**Optimal-fluctuation tails in a quantising magnetic field**

**Statement**

An electron of effective mass m moves in a magnetic field B and in a random potential V with Gaussian white-noise statistics of strength γ. Let l = √(ħ/eB) and ω_c = eB/m, and measure the energy E from the lowest Landau level, ħω_c/2 above the field-free band edge. For |E| ≪ ħω_c the tail of the density of states ρ is

(1) two dimensions: ln ρ(E) ≃ −2π l² E²/γ, for either sign of E;

(2) three dimensions, E < 0: ln ρ(E) ≃ −(32π/3) l² ħ |E|^(3/2) / (γ √(2m)).

For E < 0 and |E| ≫ ħω_c the exponents cross over to the zero-field laws, −ln ρ ∝ |E| in two dimensions and −ln ρ ∝ |E|^(1/2) in three.

**Premises and conventions**

SI units are used, the electron charge is −e, B points along +z, and spin is left out. In d dimensions ⟨V(r)V(r′)⟩ = γ δ(r − r′), so γ has the unit energy² × length^d, and a potential V has the weight exp(−∫V²/2γ).

(P1) The tail is taken to leading exponential order, γ → 0 at fixed E. Then ln ρ(E) ≃ −Λ(E), where Λ is the least value (infimum) of ∫V²/2γ among potentials that produce a level at E or farther out on the same side. Where the noise needs a short correlation length, γ → 0 is taken first and that length is then set to zero in Λ.

(P2) For (1) and (2) the transverse motion is frozen: the wave function lies in the lowest Landau level at every z.

In the symmetric gauge, with ζ = (x − iy)/l, the functions of the lowest level are φ = f(ζ) exp(−|ζ|²/4) with f entire. Write ρ⊥² = x² + y².

**Step 1. The most compact state of the lowest level**

Claim: every normalised φ in the lowest level obeys ∫|φ|⁴ d²r ≤ 1/(4πl²), and the Gaussian φ₀ reaches the bound, where |φ₀|² = exp(−ρ⊥²/2l²)/(2πl²).

Proof. Set l = 1. Consider the product φ(ζ₁)φ(ζ₂) and the variables R = (ζ₁ + ζ₂)/√2 and u = (ζ₁ − ζ₂)/√2. Since |ζ₁|² + |ζ₂|² = |R|² + |u|², the product equals F(R,u) exp(−(|R|² + |u|²)/4), with F = f(ζ₁)f(ζ₂) entire in u. By the mean-value property and the Cauchy–Schwarz inequality, |F(R,0)|² is at most the average of |F(R,u)|² over the phase of u. Multiply by exp(−|u|²/2) and integrate over u:

2π |F(R,0)|² ≤ ∫|F(R,u)|² exp(−|u|²/2) d²u.

Multiply by exp(−|R|²/2) and integrate over R. The right side becomes the norm of the product, which is 1, so

∫|F(R,0)|² exp(−|R|²/2) d²R ≤ 1/(2π).

At ζ₁ = ζ₂ = ζ one has u = 0, R = √2 ζ and d²ζ = d²R/2. Hence

∫|φ|⁴ d²ζ = ½ ∫|F(R,0)|² exp(−|R|²/2) d²R ≤ 1/(4π).

Restoring l gives the bound. For the Gaussian, ∫|φ₀|⁴ d²r = (2πl²)⁻² · πl² = 1/(4πl²). ∎

**Step 2. Two dimensions**

Let V have a normalised eigenstate φ in the lowest level with eigenvalue E. The kinetic energy is constant there, so E = ∫V|φ|² d²r. By Cauchy–Schwarz and Step 1,

E² ≤ ∫V² d²r · ∫|φ|⁴ d²r ≤ ∫V² d²r / (4πl²).

Thus ∫V²/2γ ≥ 2πl²E²/γ. A level farther out costs at least as much. The bound is reached by

V*(r) = 2E exp(−ρ⊥²/2l²).

This potential is rotationally symmetric, so it is diagonal in the states f ∝ ζ^j. With t = ρ⊥²/2l² its eigenvalues are 2E ∫₀^∞ (t^j/j!) exp(−2t) dt = E/2^j. The outermost one, j = 0, is E. Its cost is (4E²/2γ) · πl² = 2πl²E²/γ, which proves (1). Reversing the sign of V reverses E at the same cost, so both flanks have the same exponent.

The role of |E| ≪ ħω_c can be read from V*. It couples φ₀ to states of zero angular momentum in higher levels, at least ħω_c away. In second order the shift of the level has a magnitude of at most

(⟨V*²⟩ − ⟨V*⟩²)/ħω_c = (4/3 − 1)E²/ħω_c = E²/(3ħω_c).

Relative to |E| this vanishes as |E|/ħω_c → 0.

**Step 3. Three dimensions: reduction to the field direction**

Put ε = |E| and κ = √(2mε)/ħ. Let V have a normalised eigenstate ψ at energy −ε′ ≤ −ε, and define n(z) = ∫|ψ|² dx dy. Step 1, applied at each z, gives

∫|ψ|⁴ d³r ≤ (1/4πl²) ∫n² dz.

From n′ = 2 Re∫ψ*∂_zψ dx dy and Cauchy–Schwarz, (d√n/dz)² ≤ ∫|∂_zψ|² dx dy. The kinetic energy K along z is therefore at least T = (ħ²/2m)∫(d√n/dz)² dz. The eigenvalue equation gives −∫V|ψ|² d³r = ε′ + K ≥ ε + T, so

∫V² d³r ≥ (ε + T)²/∫|ψ|⁴ d³r ≥ 4πl² (ε + T)²/∫n² dz.

Introduce the one-dimensional potential U(z) = −(ε + T) n(z)/∫n² dz. Then ∫U² dz = (ε + T)²/∫n² dz, and

∫V² d³r ≥ 4πl² ∫U² dz.

The trial function √n has the energy T + ∫Un dz = −ε in U. By the variational principle the ground state of U lies at −ħ²q²/2m with q ≥ κ.

**Step 4. The cheapest one-dimensional well**

Let χ > 0 be the ground state of U, and put v = 2mU/ħ² and w = χ′/χ. The Schrödinger equation −χ″ + vχ = −q²χ becomes

v = w′ + w² − q².

Because √n and its derivative are square integrable, n and hence v tend to zero at both ends. The decaying solution then has w → q for z → −∞ and w → −q for z → +∞. With (a + b)² = (a − b)² + 4ab, where a = w′ and b = w² − q²,

∫v² dz = ∫(w′ − w² + q²)² dz + 4∫w′(w² − q²) dz.

The first term is not negative. The second is 4[w³/3 − q²w] taken from w = q to w = −q, which equals 16q³/3. Hence

∫U² dz ≥ (ħ²/2m)² · 16κ³/3 = 16ε²/(3κ).

Equality needs q = κ and w′ = w² − κ². This is solved by w = −κ tanh κz, that is, χ ∝ sech κz and U = −2ε sech² κz.

**Step 5. Three dimensions: result**

Steps 3 and 4 give

∫V² d³r/2γ ≥ (4πl²/2γ) · 16ε²/(3κ) = 32πl²ε²/(3γκ).

The bound is reached by

V*(r) = −4ε exp(−ρ⊥²/2l²) sech² κz.

In the state f ∝ ζ^j the transverse average of exp(−ρ⊥²/2l²) is 1/2^(j+1). The deepest channel, j = 0, has the potential −2ε sech² κz and the ground energy −ε. Its cost is (16ε²/2γ) · πl² · 4/(3κ), which is the bound. Inserting κ = √(2mε)/ħ proves (2).

**Step 6. Crossover to zero field**

Now drop P2 and count energy from the field-free band edge. Let Λ_B(W) be the least cost of a level at or below −W, with W > 0.

At B = 0, if V(r) has the ground energy −W₀, then s²V(sr) has −s²W₀, and its ∫V² is larger by the factor s^(4−d). With s² = W/W₀,

Λ₀(W) = C_d (ħ²/2m)^(d/2) W^(2−d/2)/γ.

The constant C_d is positive: Cauchy–Schwarz gives ∫V² ≥ (W + T)²/∫|ψ|⁴, where T is now the full kinetic energy. The Gagliardo–Nirenberg inequality bounds ∫|ψ|⁴ by a constant times T^(d/2), and T^(d/2) W^(2−d/2) ≤ (W + T)² for d = 2 and 3.

Lower bound in a field: by the diamagnetic inequality the field does not lower the ground energy for a given V, so Λ_B(W) ≥ Λ₀(W).

Upper bound: take a compact well whose zero-field cost exceeds the infimum by a factor of at most 1 + δ, and scale it to the ground energy −W′. Its real ground state, used as a trial function in the symmetric gauge, gains the energy mω_c²⟨ρ⊥²⟩/8. By scaling, ⟨ρ⊥²⟩ = a²ħ²/(mW′), with a number a fixed by the shape. Choosing W′ so that

W = W′ − (a²/8)(ħω_c)²/W′

gives Λ_B(W) ≤ (1 + δ)Λ₀(W′). As W/ħω_c → ∞, W′/W → 1. Since δ is arbitrary, Λ_B(W)/Λ₀(W) → 1. Also |E| = W + ħω_c/2, so |E|/W → 1. The exponents become proportional to |E|^(2−d/2), which is |E| for d = 2 and |E|^(1/2) for d = 3.

**Step 7. Which level supplies the states in a gap**

In two dimensions, an energy 0 < E < ħω_c can also be reached from the levels N ≥ 1. Let each level be frozen separately. At a chosen origin the one state of level N that does not vanish has zero angular momentum and the density 1/(2πl²) there. Hence |φ|² ≤ 1/(2πl²) for every normalised state of that level, first at the origin and, by magnetic translation, everywhere. It follows that ∫|φ|⁴ d²r ≤ 1/(2πl²). As in Step 2, the cost from level N is at least

Λ₁ = πl²(ħω_c − E)²/γ.

This exceeds 2πl²E²/γ when E < ħω_c/(1 + √2). In that part of the gap the upper flank of the lowest level sets the exponent, within the frozen-level model.

**Illustration: InGaAs quantum well between Landau levels**

Take a model InGaAs well with one occupied subband, treated as two-dimensional, with an assumed effective mass of 0.04 electron masses and an assumed disorder strength γ = 1000 meV² nm². The field is 8 T, and the energy is E = 4 meV above the lowest Landau level.

- The magnetic length is l = 9.07 nm and the level spacing is ħω_c = 23.2 meV.
- The ratio E/ħω_c is 0.173, below 1/(1 + √2), so Step 7 assigns the exponent to the lowest level.
- The second-order shift from level mixing is at most E²/(3ħω_c) = 0.230 meV.
- The cost from higher levels is at least Λ₁ = 94.8.

Equation (1) gives

ln ρ ≃ −2πl²E²/γ = −8.27.

For this model well, the exponential factor of the density of states at that point in the gap is 2.56 × 10⁻⁴.

The two curves cross at E = ħω_c/(1 + √2) = 9.59 meV; they show the frozen-level cost from the lowest level and the lower bound Λ₁ for the higher levels against E, with the field held at 8 T, the mass at 0.04 electron masses and γ at 1000 meV² nm². To the left of the crossing the lowest level is cheaper than any higher level can be, so it sets the exponent. To the right Λ₁ is the smaller of the two, and being only a lower bound it does not decide which level supplies the states.

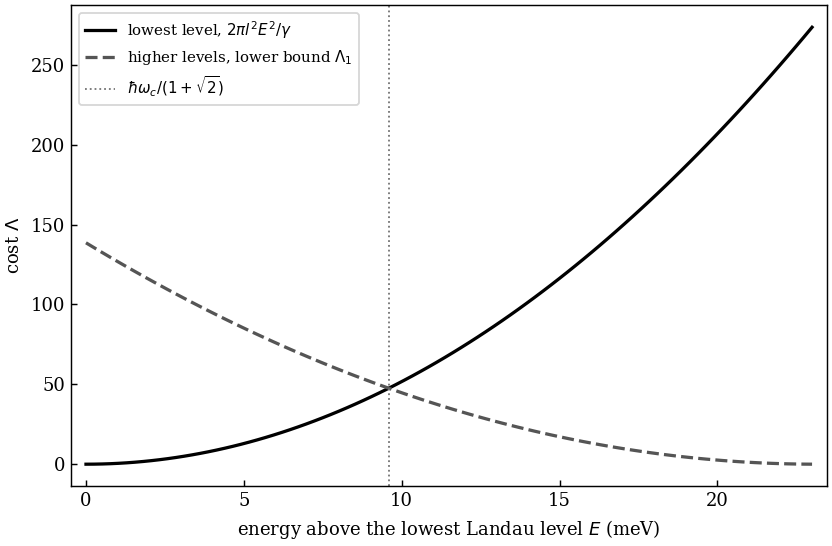

